SOLUTION KEY: RESISTIVITY SATURATION IN A METAL

Question. A metal has a spherical Fermi surface. Momentum gained from an electric field cannot be lost before the electron has travelled one interatomic distance.
(a) Find the electron density from k_F.
(b) Find the conductivity for a given momentum survival function.
(c) Express the resistivity through k_F and the mean free path, and find its saturation value.
(d) Derive the parallel-resistor formula.
(e) Derive the temperature slope and the curvature.
(f) Show that a minimum interval between randomising collisions is a different premise.
(g) Evaluate the model with the lattice constant of Nb3Sn.

CONVENTIONS

SI units are used. The electron charge is −e with e > 0. E is the electric field, j the current density, σ = j/E the conductivity and ρ = 1/σ the resistivity. Angle brackets denote averages.

PREMISES

P1. The carriers form a degenerate, isotropic electron gas with spin degeneracy 2, a parabolic band of mass m and Fermi wavevector k_F. The Fermi speed is v_F = ħk_F/m.

P2. The field is uniform, static and weak, so that the response is linear. Contributions of the field at different instants then add.

P3. Momentum imparted by the field survives in full up to the age τ0. After that it is lost at the constant rate 1/τ. The mean surviving fraction at age s is therefore

S(s) = 1 for 0 ≤ s < τ0,
S(s) = exp[−(s − τ0)/τ] for s ≥ τ0.

P4. The protected time is the time needed to cross the interatomic distance d at the Fermi speed: τ0 = d/v_F.

P5. The temperature T enters through τ(T) alone. The quantities k_F, m and d are held constant.

The "ideal" resistivity ρ_id is defined as the resistivity with the same τ but with τ0 = 0.

(a) ELECTRON DENSITY

Allowed wavevectors have the density 1/(2π)³ per unit volume of the crystal and of k-space. Each holds two electrons. Filling the sphere of radius k_F gives

n = 2 · (4π k_F³/3)/(2π)³ = k_F³/(3π²).   (1)

(b) CONDUCTIVITY FROM MOMENTUM SURVIVAL

During a short interval ds that lies a time s in the past, the field gave each electron the momentum −eE ds. By P3 the mean part still present is −eE S(s) ds. By P2 the contributions of all past intervals add, so the mean momentum per electron is

P = −eE ∫₀^∞ S(s) ds = −eE τ_m,   with τ_m = ∫₀^∞ S(s) ds.   (2)

The time τ_m is the mean lifetime of the imparted momentum. To see this, note that the fraction lost between s and s + ds is −S′(s) ds. The mean age at loss is −∫₀^∞ s S′(s) ds. Integration by parts turns this into ∫₀^∞ S(s) ds, because s S(s) vanishes at both ends.

The mean velocity is P/m, and the current density is

j = −en P/m = (ne²τ_m/m) E.

Hence

σ = ne²τ_m/m,   ρ = m/(ne²τ_m).   (3)

The integral is split at s = τ0:

τ_m = ∫₀^τ0 ds + ∫_τ0^∞ exp[−(s − τ0)/τ] ds = τ0 + τ.   (4)

For τ0 = 0 this reduces to τ_m = τ, so that

ρ_id = m/(ne²τ).   (5)

(c) MEAN FREE PATH AND SATURATION VALUE

Define the mean free path l as the distance covered at the Fermi speed during the mean momentum lifetime:

l = v_F τ_m, so τ_m = l/v_F = ml/(ħk_F).

Insert this and equation (1) into equation (3):

ρ = m · (3π²/k_F³) · (1/e²) · ħk_F/(ml)
  = 3π²ħ/(e² k_F² l).   (6)

The mass has cancelled. At fixed k_F the resistivity is inversely proportional to l.

From equation (4) and P4,

l = v_F τ + v_F τ0 = l_id + d,   with l_id = v_F τ.   (7)

Since l_id > 0, the path l exceeds d and approaches d as τ → 0. The resistivity then approaches the Ioffe-Regel value

ρ_sat = 3π²ħ/(e² k_F² d) = m/(ne²τ0).   (8)

The second form follows from equation (3) with τ_m replaced by τ0.

(d) PARALLEL-RESISTOR FORMULA

Insert τ_m = τ + τ0 into the conductivity:

1/ρ = ne²(τ + τ0)/m = ne²τ/m + ne²τ0/m.

Equation (5) identifies the first term as 1/ρ_id, and equation (8) identifies the second as 1/ρ_sat. Therefore

1/ρ = 1/ρ_id + 1/ρ_sat,   (9)

or, solved for ρ,

ρ = ρ_id ρ_sat/(ρ_id + ρ_sat).   (10)

The conductivities add because the two times add. The formula has the form of two resistors in parallel, although the model contains a single group of carriers.

Both terms on the right of equation (9) are positive, so ρ is smaller than ρ_id and smaller than ρ_sat. The two limits are:

ρ_id/ρ_sat → 0:   ρ/ρ_id → 1.
ρ_id/ρ_sat → ∞:   ρ/ρ_sat → 1.

Equation (10) of part (d) is plotted here as ρ/ρ_sat against ρ_id/ρ_sat, together with the smaller of ρ_id and ρ_sat in the same units; in this form the curves hold for any fixed ρ_sat. The resistivity follows ρ_id at the left and levels off towards ρ_sat at the right. The gap to the limiting lines is widest where ρ_id = ρ_sat, and there ρ is half of either.

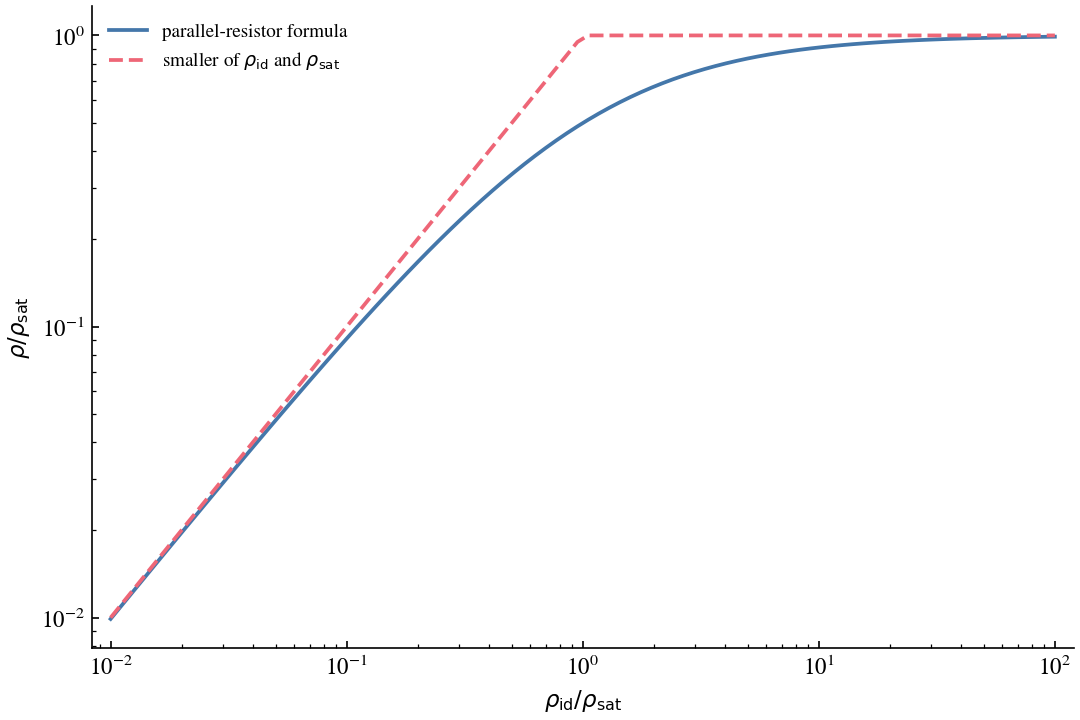

Solving equation (9) for the ideal part gives

ρ_id = ρ/(1 − ρ/ρ_sat).   (11)

(e) TEMPERATURE SLOPE AND CURVATURE

By P5, ρ_sat does not depend on T. Let ρ_id(T) be twice differentiable. Differentiating equation (9) gives

−(1/ρ²) dρ/dT = −(1/ρ_id²) dρ_id/dT,

and hence

dρ/dT = (ρ/ρ_id)² dρ_id/dT.

Multiplying equation (9) by ρ gives 1 = ρ/ρ_id + ρ/ρ_sat, so ρ/ρ_id = 1 − ρ/ρ_sat. The slope is

dρ/dT = (1 − ρ/ρ_sat)² dρ_id/dT.   (12)

The factor lies between 0 and 1. It falls as ρ rises and tends to zero as ρ approaches ρ_sat.

For the curvature, differentiate equation (12) once more:

d²ρ/dT² = (1 − ρ/ρ_sat)² d²ρ_id/dT² − (2/ρ_sat)(1 − ρ/ρ_sat)(dρ/dT)(dρ_id/dT).

Replacing dρ/dT by equation (12) yields

d²ρ/dT² = (1 − ρ/ρ_sat)² d²ρ_id/dT² − (2/ρ_sat)(1 − ρ/ρ_sat)³ (dρ_id/dT)².   (13)

If ρ_id is linear in T with a nonzero slope, the first term vanishes and the second is negative. The curve ρ(T) then bends downwards.

(f) MINIMUM INTERVAL BETWEEN COLLISIONS

Premise P3 concerns the age of the imparted momentum. Replace it now by another premise: each collision randomises the velocity completely, and successive collisions are separated by independent intervals u ≥ τ0. Beyond τ0 the collision rate is 1/τ. The probability density of the intervals is

w(u) = (1/τ) exp[−(u − τ0)/τ],   u ≥ τ0.

The excess u − τ0 has mean τ and variance τ². Thus

⟨u⟩ = τ + τ0,   ⟨u²⟩ = (τ + τ0)² + τ².

After a collision the mean velocity is zero. It then grows as −eEs/m, and the mean displacement in a flight of duration u is −eEu²/(2m). By the law of large numbers, the drift velocity is the mean displacement per flight divided by the mean duration:

v_d = −(eE/m) ⟨u²⟩/(2⟨u⟩).

The time that takes the place of τ_m in equation (3) is

τ_c = ⟨u²⟩/(2⟨u⟩) = τ + τ0²/[2(τ + τ0)].   (14)

It differs from the mean interval by

⟨u⟩ − τ_c = τ0(2τ + τ0)/[2(τ + τ0)],

which is positive for τ0 > 0. As τ → 0, τ_c tends to τ0/2 instead of τ0. The reason is that momentum is imparted throughout a flight, and the part imparted late in the flight is lost at an age that can be shorter than τ0. The parallel-resistor formula thus follows from P3, and not from a minimum interval between completely randomising collisions.

(g) NUMERICAL ILLUSTRATION

The compiled lattice constant of A15 Nb3Sn is a = 5.289 Å (Priinits 2024, temperature not stated). In the A15 structure type, Nb occupies the positions (1/4, 0, 1/2) and (3/4, 0, 1/2) together with their cyclic permutations. Sn occupies (0, 0, 0) and (1/2, 1/2, 1/2). The shortest distances are:

Nb–Nb in one chain:   a/2
Nb–Sn:   √5 a/4
Nb–Nb between chains:   √6 a/4
Sn–Sn:   √3 a/2

The smallest is a/2, so the model takes

d = a/2 = 2.64 Å.

The saturation resistivity is an assumed parameter, ρ_sat = 150 μΩ cm. The ideal resistivity at the chosen temperature is also assumed, ρ_id = 100 μΩ cm.

Equation (8), solved for the Fermi wavevector of the model sphere, gives

k_F = √[3π²ħ/(e² ρ_sat d)] = 1.75 Å⁻¹.

By equation (1) the corresponding density is n = 1.81 × 10²³ cm⁻³, or na³ = 26.8 electrons per cubic cell.

Equation (10) gives the resistivity

ρ = 60.0 μΩ cm.

Equations (6) and (8) give the mean free path

l = d ρ_sat/ρ = 6.61 Å.

The slope factor of equation (12) is

(1 − ρ/ρ_sat)² = 0.360.

At this point of the model curve, a small rise of the ideal resistivity by δρ_id therefore raises the resistivity by 0.360 δρ_id to first order.